# Shunting floor on write power for an intrinsic spin Hall channel

## Statement

A channel of thickness $t_H$ and resistivity $\rho_H$ lies under a magnetic layer of thickness $t_F$ and resistivity $\rho_F$. The premises are:

- Both layers carry the same in-plane field $E$ and conduct in parallel.
- The spin Hall angle is $\theta=\sigma_{SH}\rho_H$ with constant $\sigma_{SH}$, and a fixed fraction $\tau$ of the spin current enters the magnet.
- Switching requires a fixed absorbed spin current density $J_s$, which the channel alone supplies.

Spin current is in charge units, $2e/\hbar$ times the angular-momentum current, and all signs are chosen positive. Then the critical field and the Joule power per area at switching are

$$E_c=\frac{J_s}{\tau\sigma_{SH}},\qquad P=E_c^2\left(\frac{t_H}{\rho_H}+\frac{t_F}{\rho_F}\right)>P_0=E_c^2\,\frac{t_F}{\rho_F}.$$

$E_c$ does not depend on $\rho_H$. The floor $P_0$ is approached as $\rho_H\to\infty$ and is not reached at finite $\rho_H$.

The critical current per width is $K=E_c u+b$, with $u=t_H/\rho_H$ and $b=E_ct_F/\rho_F$. A straight line through $K(u)$ therefore gives

$$E_c=\text{slope},\qquad \rho_F=\frac{t_FE_c}{b},\qquad P_0=E_c\,b.$$

## Problem

Three model channels of Pt with oxide inclusions, each 5 nm thick, lie under 1 nm of CoFeB. The readings are made for this exercise and rounded to the nearest 10 A/m.

| $\rho_H$ (µΩ cm) | critical $K$ (A/m) |
|---|---|
| 50 | 2150 |
| 100 | 1140 |
| 200 | 650 |

Each $K$ has an independent standard uncertainty $s=$ 10 A/m, rounding included. On the 100 µΩ cm channel, a separate made-up torque reading gives the efficiency $\xi=\tau\theta=$ 0.20 ± 0.01. Thicknesses and channel resistivities are taken as exact. Find $E_c$, $\rho_F$, $P_0$, $\tau\sigma_{SH}$ and $J_s$.

## Answer

| quantity | value | standard uncertainty |
|---|---|---|
| $E_c$ (kV/m) | 200.3 | 1.9 |
| $b$ (A/m) | 145 | 12 |
| $\rho_F$ (µΩ cm) | 138 | 13 |
| $P_0$ (MW/m²) | 29.0 | 2.2 |
| $\tau\sigma_{SH}$ (10⁵ Ω⁻¹ m⁻¹) | 2 | 0.10 |
| $J_s$ (10¹⁰ A/m²) | 4.01 | 0.20 |

Every residual of the line is smaller than $s$, so the readings are compatible with one common $E_c$.

At 100 µΩ cm the fitted model needs 230 MW/m². Raising $\rho_H$ further, with the premises kept, can lower this by less than a factor of 7.91.

Channel resistivity $\rho_H$ is varied in the plot of the switching power, with $t_H=$ 5 nm, $t_F=$ 1 nm and the fitted $E_c$ and $\rho_F$ held fixed; beyond 200 µΩ cm the curves extrapolate the model past the readings. The channel's share keeps falling as $1/\rho_H$ and drops below the magnet's constant share $P_0$ at 690 µΩ cm, after which the total flattens towards the floor.

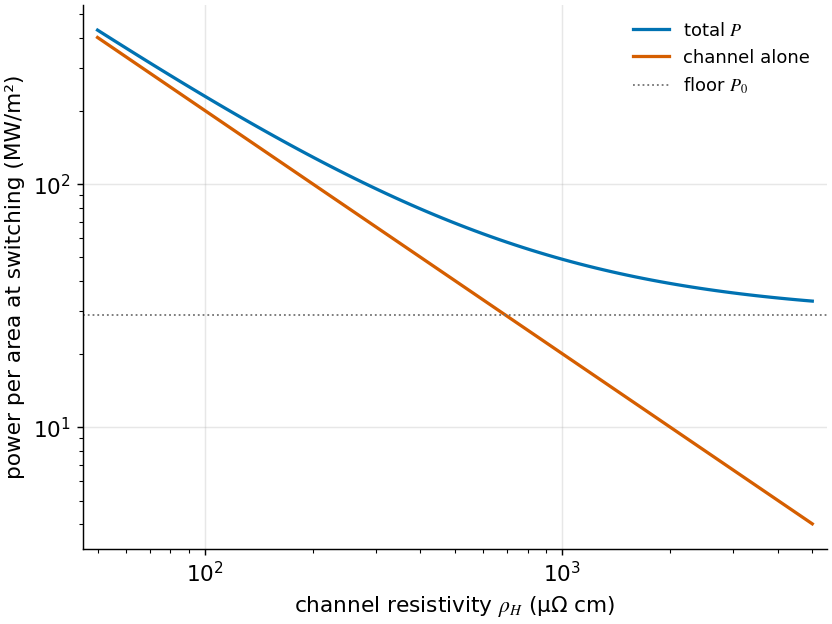

## Proof of the floor

The channel current density is $E/\rho_H$, so the absorbed spin current density is

$$\tau\theta\,\frac{E}{\rho_H}=\tau\sigma_{SH}E.$$

Setting it equal to $J_s$ gives $E_c$. The current per width is the sum of the two layer currents, $K=E_c(t_H/\rho_H+t_F/\rho_F)$, and the power per area is $P=E_cK$. Since

$$\frac{\partial P}{\partial\rho_H}=-E_c^2\frac{t_H}{\rho_H^2}<0,$$

the power falls steadily towards its limit $P_0$.

The torque reading gives $\tau\sigma_{SH}=\xi/\rho_H$, and hence $J_s=\xi E_c/\rho_H$.

## Derivation of the fit and its errors

Let bars denote means over the $n=3$ channels, and let $S=\sum_i(u_i-\bar u)^2$. Setting the derivatives of $\sum_i(K_i-E_cu_i-b)^2$ with respect to $b$ and $E_c$ to zero gives

$$E_c=\sum_i c_iK_i,\qquad c_i=\frac{u_i-\bar u}{S},\qquad b=\bar K-E_c\bar u.$$

Errors $\delta K_i$ therefore produce

$$\delta E_c=\sum_i c_i\,\delta K_i,\qquad \delta b=\sum_i\left(\frac1n-\bar u c_i\right)\delta K_i.$$

With $\sum_i c_i=0$ and $\sum_i c_i^2=1/S$, the variances are

$$\sigma_E^2=\frac{s^2}{S},\qquad \sigma_b^2=s^2\left(\frac1n+\frac{\bar u^2}{S}\right).$$

The errors of slope and intercept are correlated, so $P_0$ and $\rho_F$ must be traced back to the readings. Put $g=b/E_c=t_F/\rho_F$. To first order,

$$\delta P_0=b\,\delta E_c+E_c\,\delta b,\qquad \frac{\delta\rho_F}{\rho_F}=\frac{\delta E_c}{E_c}-\frac{\delta b}{b}.$$

Inserting the sums and squaring gives

$$\frac{\sigma_{P_0}}{P_0}=\frac{s}{b}\sqrt{\frac1n+\frac{(\bar u-g)^2}{S}},\qquad
\frac{\sigma_{\rho_F}}{\rho_F}=\frac{s}{b}\sqrt{\frac1n+\frac{(\bar u+g)^2}{S}}.$$

Because $\bar u$ and $g$ are positive, the floor has the smaller relative uncertainty: 7.6 % against 9.3 % for $\rho_F$. The opposite errors of slope and intercept partly cancel in their product and add in their ratio.

The torque reading is independent of the currents, so

$$\frac{\sigma_{\tau\sigma_{SH}}}{\tau\sigma_{SH}}=\frac{\sigma_\xi}{\xi},\qquad
\left(\frac{\sigma_{J_s}}{J_s}\right)^2=\left(\frac{\sigma_\xi}{\xi}\right)^2+\left(\frac{\sigma_E}{E_c}\right)^2.$$

A common calibration error acts differently. If every true $t_H$ is $(1+\epsilon)$ times the stated one, with $\rho_H$ and the efficiency $\xi$ held fixed, every $u_i$ grows by that factor. The slope is divided by $1+\epsilon$ and $b$ stays fixed, so the corrected $E_c$, $\rho_F$, $P_0$ and $J_s$ are all the tabulated values divided by $1+\epsilon$.